# How a crystal can lose its resistance to shear

Pluck a crystal sideways and it springs back. In barium titanate at room temperature, part of that spring can be cancelled from within.

In the form considered here, the crystal's electric polarization points along one axis, $z$. Shear the crystal so that this axis tilts, and the polarization turns too. In a shear wave along $z$, the turning piles up no electric charge, so no electric field arises to hold it back. Turning relieves some of the stress that would restore the shape. Cooling makes the polarization easier to turn, so the relief grows.

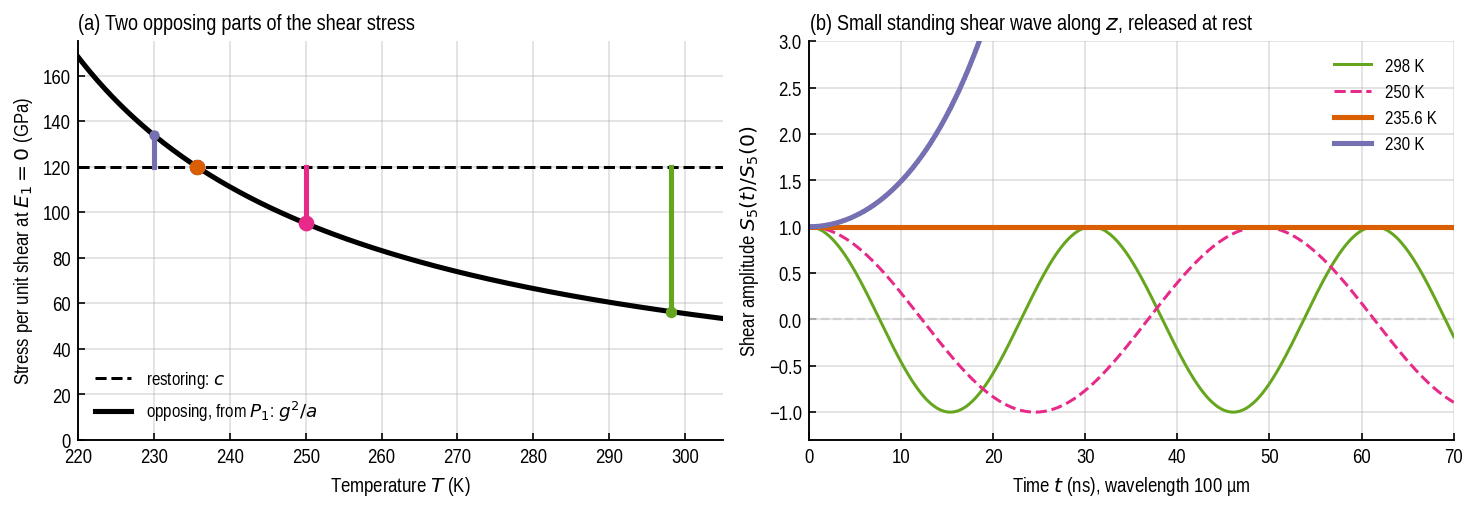

In the left panel, the dashed line is the restoring stress with the polarization held fixed, and the black curve is the relief. The coloured bars show the difference. Above the crossing, that difference is the stiffness that remains.

The green bar is about two and a half times as long as the magenta one. A wave's frequency follows the square root of stiffness, so the magenta wave should need about 1.6 times as long for each full swing. Compare the first returns to the top in the right panel: the bars have set the rhythm.

At the orange dot there is no bar left. The crystal's underlying spring is as strong as ever, but the turning polarization cancels all of it. A gentle shear wave along $z$, released at rest, has no reason to move back, hence the flat orange line. Cool a little further and the blue bar lies on the other side of the dashed line. The relief now exceeds the restoring stress, and a small shear drives its own growth.

These curves come from a model with rounded material values and no damping. In it, a different crystal structure becomes the more stable one below about 282 K, so only the green wave belongs to the equilibrium crystal. The others show what would happen if the original structure were kept on cooling. Its stability would end at the orange dot, where two strong effects balance exactly.